Fermi energy and mass in a degenerate Kane band: inverting data for n-type InN

DATA (made for this exercise, rounded as readings are)

Seven n-type InN films. n is the Hall density, m the optical mass found from the plasma frequency ωp by

m = n e²/(ε0 ε∞ ωp²).

Film   n (cm⁻³)   m/me
1   1 × 10¹⁸   0.064
2   3 × 10¹⁸   0.070
3   1 × 10¹⁹   0.088
4   3 × 10¹⁹   0.109
5   1 × 10²⁰   0.156
6   3 × 10²⁰   0.217
7   1 × 10²¹   0.310

Errors, also made for the exercise:
- Each m has an independent relative standard error r = 2 %, rounding included.
- All n share one unknown scale factor 1 + δ (true n over listed n). δ has mean 0 and standard error σδ = 5 %.
- ε∞ is taken as known and the same in all films.

Wanted: the band-edge mass m0*, the nonparabolicity α, the Fermi energies, and their errors.

MODEL

Premises: isotropic, spin-degenerate conduction band; assumed valley number Nv = 1; states filled up to kF at T = 0; m0* and α the same in all films. Energies are counted from the band edge.

Kane dispersion: E(1 + αE) = ħ²k²/(2m0*), α > 0.

1. Counting states. 2Nv (4π/3)kF³/(2π)³ = n, so

kF = (3π²n/Nv)^(1/3).

2. Fermi energy. The positive root of the quadratic is

E_F = [(1 + 2αħ²kF²/m0*)^(1/2) − 1]/(2α).

3. Which mass is measured. 1/m is the average, over the occupied states, of one third of the trace of the inverse-mass tensor. With E′ = dE/dk that third is (E″ + 2E′/k)/(3ħ²). Averaging over the Fermi sphere:

1/m = (3/kF³) ∫₀^kF k² (E″ + 2E′/k)/(3ħ²) dk
= [k²E′]₀^kF/(ħ²kF³)
= E′(kF)/(ħ²kF).

The optical mass m thus equals the momentum mass ħ²k/E′ at the Fermi surface.

4. Its value. Differentiating the dispersion gives (1 + 2αE)E′ = ħ²k/m0*. Hence

m(E_F) = m0*(1 + 2αE_F) = m0*(1 + 2αħ²kF²/m0*)^(1/2).

5. Straight line. Squaring:

m² = m0*² + 2αm0*ħ²kF².

In 3D, kF² ∝ n^(2/3), so m² is linear in n^(2/3). In 2D, kF² = 2πn/Nv with n per area, so m² is linear in n.

INVERSION

Put y = (m/me)² and x = ħ²kF²/me, an energy. Then

y = a + bx, a = (m0*/me)², b = 2α m0*/me,

m0*/me = √a, α = b/(2√a).

Film   x (eV)   y
1   0.00729   0.00410
2   0.0152   0.00490
3   0.0339   0.00774
4   0.0704   0.0119
5   0.157   0.0243
6   0.327   0.0471
7   0.729   0.0961

Since δy = 2y δm/m, the standard error of y is σ = 2ry. Weights w = 1/σ² are computed from the listed masses and then held fixed.

Minimise Σw(y − a − bx)². With
S0 = Σw, S1 = Σwx, S2 = Σwx², D = S0S2 − S1²,
the two normal equations give

a = (S2 Σwy − S1 Σwxy)/D = 0.00307,
b = (S0 Σwxy − S1 Σwy)/D = 0.131 eV⁻¹.

Therefore m0* = 0.0554 me and α = 1.18 eV⁻¹.

Fit check: the minimum of the sum is 3.51. Its expected value, for correct model and errors, is 7 − 2 = 5. The scatter gives no reason to enlarge r.

Step 5, the straight line of m² in n^(2/3), is plotted here as m/me against n on a logarithmic density axis, with the fitted m0* = 0.0554 me and α = 1.18 eV⁻¹ and with Nv = 1 held fixed. The seven films lie close to the fitted curve, which flattens towards the band-edge mass at low density and rises ever more steeply on this axis at high density.

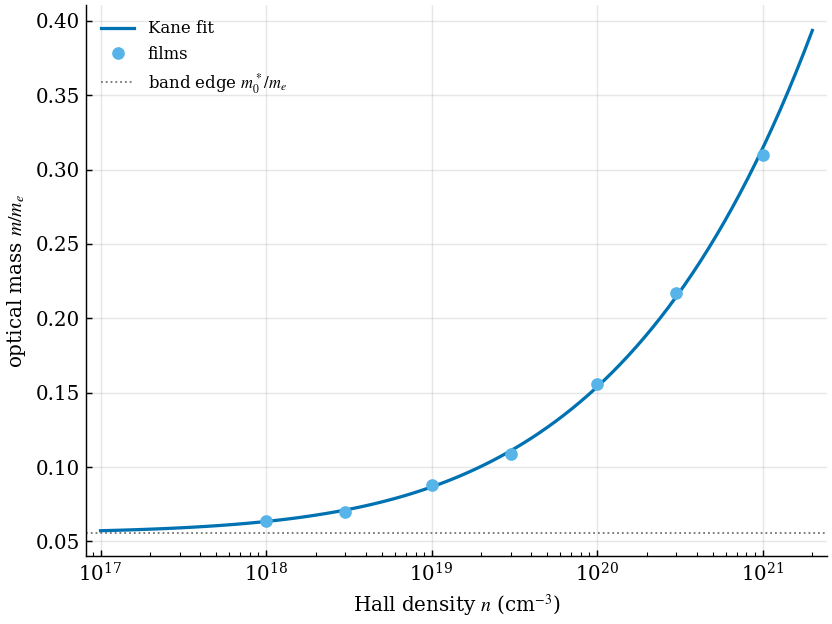

INDEPENDENT ERRORS OF m

a and b are linear in the y values:

δa = Σ w(S2 − S1x)δy/D, δb = Σ w(S0x − S1)δy/D.

Squaring, averaging and using wσ² = 1:

Va = S2/D, Vb = S0/D, Cab = −S1/D.

Since all x are positive, Cab < 0.

To first order, δm0*/m0* = δa/(2a) and δα/α = δb/b − δa/(2a). So

(σ(m0*)/m0*)² = Va/(4a²),
(σ(α)/α)² = Vb/b² + Va/(4a²) − Cab/(ab).

The last term is positive, so the correlation raises the error of α. Numbers: 2.1 % for m0*, 3.9 % for α.

COMMON ERROR OF n

n enters twice: through kF, and through m, which is proportional to n at fixed ωp. Correcting the scale multiplies

x by (1 + δ)^(2/3), y by (1 + δ)², all w by one common factor.

The common factor drops out of the fit. Thus a scales as (1 + δ)², b as (1 + δ)^(4/3), and

m0* → m0*(1 + δ), α → α(1 + δ)^(1/3).

To first order the relative errors are σδ for m0* and σδ/3 for α, that is 5 % and 1.7 %. The density scale dominates the error of m0*; the independent errors dominate that of α.

FERMI ENERGIES

From αE_F = (m/m0* − 1)/2 and the straight line,

E_F = ħ²kF²/(m0* + m(E_F)).

This is the parabolic formula ħ²kF²/(2M) with M the arithmetic mean of band-edge and Fermi-surface mass.

Write μ = √(a + bx) for the fitted m/me, so E_F = x/(μ + √a). At fixed x:

∂E_F/∂a = −E_F/(2μ√a), ∂E_F/∂b = −E_F²/(2μ).

Hence the independent errors give

σ(E_F)² = (E_F/2μ)² [Va/a + 2E_F Cab/√a + E_F² Vb].

Here the correlation lowers the error. The scale correction gives E_F → E_F(1 + δ)^(−1/3), so σδE_F/3 is added in quadrature, δ being independent of the errors of m.

Film   fitted m/me   E_F (meV)
1   0.0634   61.4 ± 1.5
5   0.154   751 ± 14
7   0.314   1973 ± 37

RESULT

Both error sources combined in quadrature:

m0* = (0.0554 ± 0.0030) me
α = (1.18 ± 0.05) eV⁻¹

These are the parameters of the stated model for the made-up films.